Dear colleague,

For bodies 1 and 2 across a medium 3, the combining rule reads

$$A_{132}=\left(\sqrt{A_{11}}-\sqrt{A_{33}}\right)\left(\sqrt{A_{22}}-\sqrt{A_{33}}\right).$$

It gives repulsion exactly when $A_{33}$ lies strictly between $A_{11}$ and $A_{22}$. My convention is an energy per area $W=-A_{132}/(12\pi d^2)$ at gap width $d$, so a positive constant means attraction. The assumption I want to examine is the geometric mean, $A_{ij}=\sqrt{A_{ii}A_{jj}}$.

**Where it enters**

Take pairwise additive, non-retarded attractions $-C_{ij}/r^6$ and set $A_{ij}=\pi^2 n_i n_j C_{ij}$, with number densities $n_i$. Two parallel planes a distance $s$ apart then contribute $-A_{ij}/(2\pi s^4)$ per area and per unit thickness of each. Leave out planes closer than a cutoff $k<d$, and count the pairs of planes at each $s$:

- Body 1 with body 2: $\int_d^\infty (s-d)\,s^{-4}\,ds=\dfrac{1}{6d^2}$.
- Either body with the medium: $\int_k^d s^{-3}\,ds+\int_d^\infty d\,s^{-4}\,ds=\dfrac{1}{2k^2}-\dfrac{1}{6d^2}$.
- The medium with itself: $\int_k^d (d-s)\,s^{-4}\,ds=\dfrac{d}{3k^3}-\dfrac{1}{2k^2}+\dfrac{1}{6d^2}$.

The term linear in $d$ is the bulk energy of the medium. It cancels when the gap exchanges liquid with a reservoir. The terms in $k$ alone do not depend on $d$. What remains is

$$A_{132}=A_{12}+A_{33}-A_{13}-A_{23}.$$

No geometric mean has been used so far. Inserting it for the three unlike pairs turns this sum into the product at the top. The assumption therefore enters in this last step, and the sign rule rests on it.

**What the geometric mean demands**

At zero temperature, London's coefficient gives

$$A_{ij}=3\pi\hbar\int_0^\infty p_i(i\xi)\,p_j(i\xi)\,d\xi,\qquad p_i=n_i\alpha_i,$$

where $\alpha_i$ is a polarisability volume. By the Cauchy–Schwarz inequality $A_{ij}\le\sqrt{A_{ii}A_{jj}}$, with equality when the two responses are proportional to each other at all $\xi$. The assumption is thus that the three materials share one spectral shape.

To drop it, give each material one oscillator of its own, $p_i=P_i/(1+\xi^2/\omega_i^2)$. The integral is

$$\int_0^\infty\frac{d\xi}{(1+\xi^2/\omega_i^2)(1+\xi^2/\omega_j^2)}=\frac{\pi}{2}\,\frac{\omega_i\omega_j}{\omega_i+\omega_j}.$$

Dividing by the like-pair results removes the strengths $P_i$:

$$\frac{A_{ij}}{\sqrt{A_{ii}A_{jj}}}=\frac{2\sqrt{\omega_i\omega_j}}{\omega_i+\omega_j}=\frac{1}{\cosh(\ell_{ij}/2)},\qquad \ell_{ij}=\ln\frac{\omega_i}{\omega_j}.$$

**The first correction**

Hold $A_{11}$, $A_{22}$ and $A_{33}$ fixed, since they are the inputs of the rule, and expand in the logarithms. With $1/\cosh(\ell/2)=1-\ell^2/8+\dots$, the constant becomes the rule's value plus

$$\Delta A=-\frac18\left[\sqrt{A_{11}A_{22}}\,\ell_{12}^2-\sqrt{A_{11}A_{33}}\,\ell_{13}^2-\sqrt{A_{22}A_{33}}\,\ell_{23}^2\right].$$

A spectral mismatch between the two bodies weakens their attraction. A mismatch between either body and the medium strengthens it.

**Its size for an oxide and a nitride across a liquid**

For your alumina and silicon nitride surfaces across water I use a model system of that kind: an oxide (1), a nitride (2) and an aqueous liquid (3). All six parameters in this table are assumed, so the results belong to the model and are not measured properties of the three materials.

| Material | Assumed $A_{ii}$ (meV) | Assumed $\hbar\omega_i$ (eV) |
|---|---|---|
| Oxide, 1 | 900 | 13 |
| Nitride, 2 | 1100 | 10 |
| Liquid, 3 | 250 | 12 |

The combining rule gives 246 meV, or 3.95 × 10⁻²⁰ J. This is attraction, because $A_{33}$ lies below both other constants. The three parts of the correction are:

| Pair | $\ell_{ij}$ | Part of $\Delta A$ (meV) |
|---|---|---|
| Oxide–nitride | 0.262 | −8.56 |
| Oxide–liquid | 0.0800 | 0.380 |
| Nitride–liquid | −0.182 | 2.18 |

Their sum is $\Delta A=$ −6.00 meV, which is −2.4 % of the rule's value. The oxide–nitride part outweighs the other two together, so the attraction weakens. Keeping the full $1/\cosh$ factors instead of the expansion gives a total constant of 240 meV, a change of −5.95 meV from the rule. Since $W$ is proportional to $A_{132}$, the same percentage applies to the energy at every gap width within these premises.

**If the liquid's oscillator energy is uncertain**

You can bound the first correction without knowing $\omega_3$. As a function of $\ln\omega_3$, $\Delta A$ is an upward parabola. Its minimum lies where $\ln\omega_3$ is the mean of $\ln\omega_1$ and $\ln\omega_2$, weighted with $\sqrt{A_{11}}$ and $\sqrt{A_{22}}$. Inserting that point gives

$$\Delta A\ \ge\ -\frac{\sqrt{A_{11}A_{22}}}{8}\,\ell_{12}^2\left(1-\frac{\sqrt{A_{33}}}{\sqrt{A_{11}}+\sqrt{A_{22}}}\right).$$

In the model the right-hand side is −6.42 meV, or −2.6 % of the rule's value. With the other five parameters held, no choice of the liquid's oscillator energy lets the first correction turn this attraction into repulsion.

**What happens to the sign rule**

Near the edges of the repulsive interval the rule's product goes to zero, and there the correction can decide the sign. Take $A_{33}=A_{11}<A_{22}$ and let the medium share the frequency of body 2, $\omega_3=\omega_2\neq\omega_1$. The rule predicts zero. The oscillator model, without expansion, gives

$$A_{132}=-\left(1-\frac{1}{\cosh(\ell_{12}/2)}\right)\sqrt{A_{11}}\left(\sqrt{A_{22}}-\sqrt{A_{11}}\right)<0.$$

This is repulsion at the edge of the interval. By continuity it persists for $A_{33}$ slightly below $A_{11}$, outside the interval. The condition "exactly when $A_{33}$ lies between" therefore belongs to the geometric mean and does not survive without it.

The repulsion at the edge $A_{33}=A_{11}$, and its persistence just below, appear when $A_{132}$ is plotted against $A_{33}$ for the model's oxide and nitride, with $A_{11}=$ 900 meV, $A_{22}=$ 1100 meV, $\hbar\omega_1=$ 13 eV and $\hbar\omega_2=\hbar\omega_3=$ 10 eV. The rule changes sign at $A_{11}$, but the oscillator model without expansion already does so at 885 meV. At $A_{22}$ the two curves cross zero together, because the liquid there has the same response as the nitride.

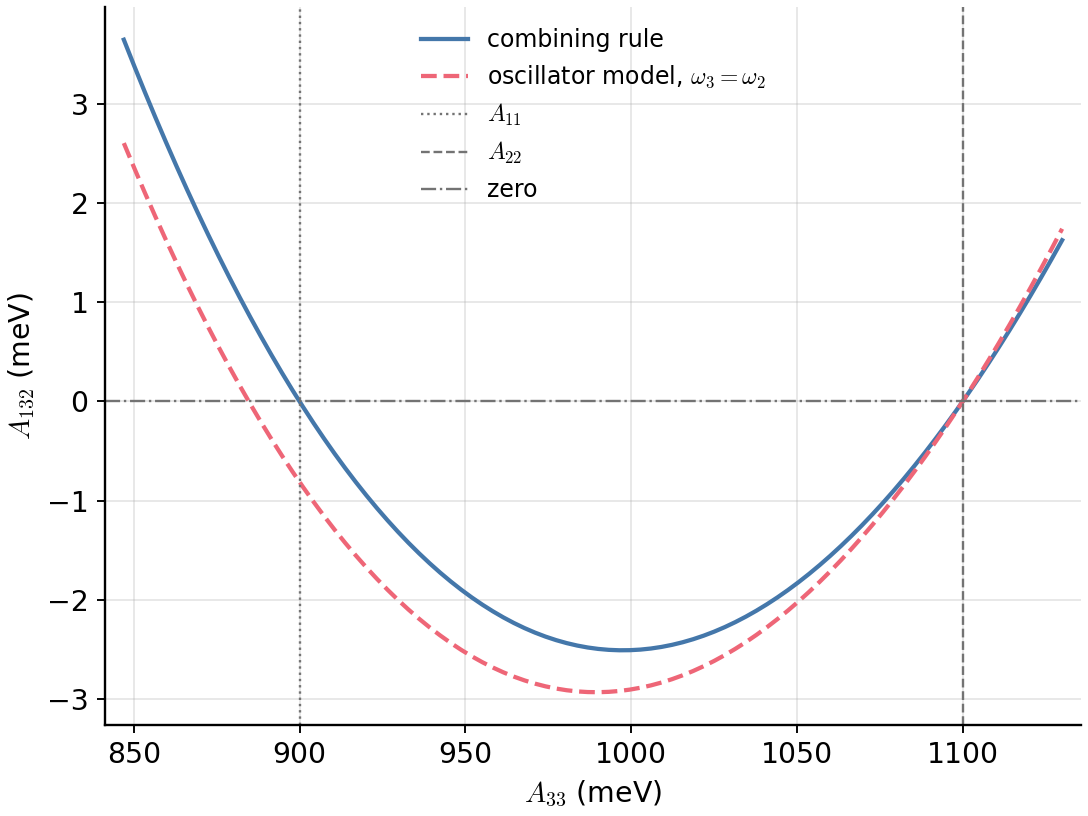

One sign does survive. For two identical bodies the sum of constants becomes

$$A_{131}=3\pi\hbar\int_0^\infty (p_1-p_3)^2\,d\xi\ \ge\ 0,$$

so like bodies never repel across a medium in this pairwise description, whatever the spectral shapes. For your unlike pair, compare $\Delta A$ with the rule's product before you trust the sign: in the model above the product is the larger of the two, and the surfaces attract.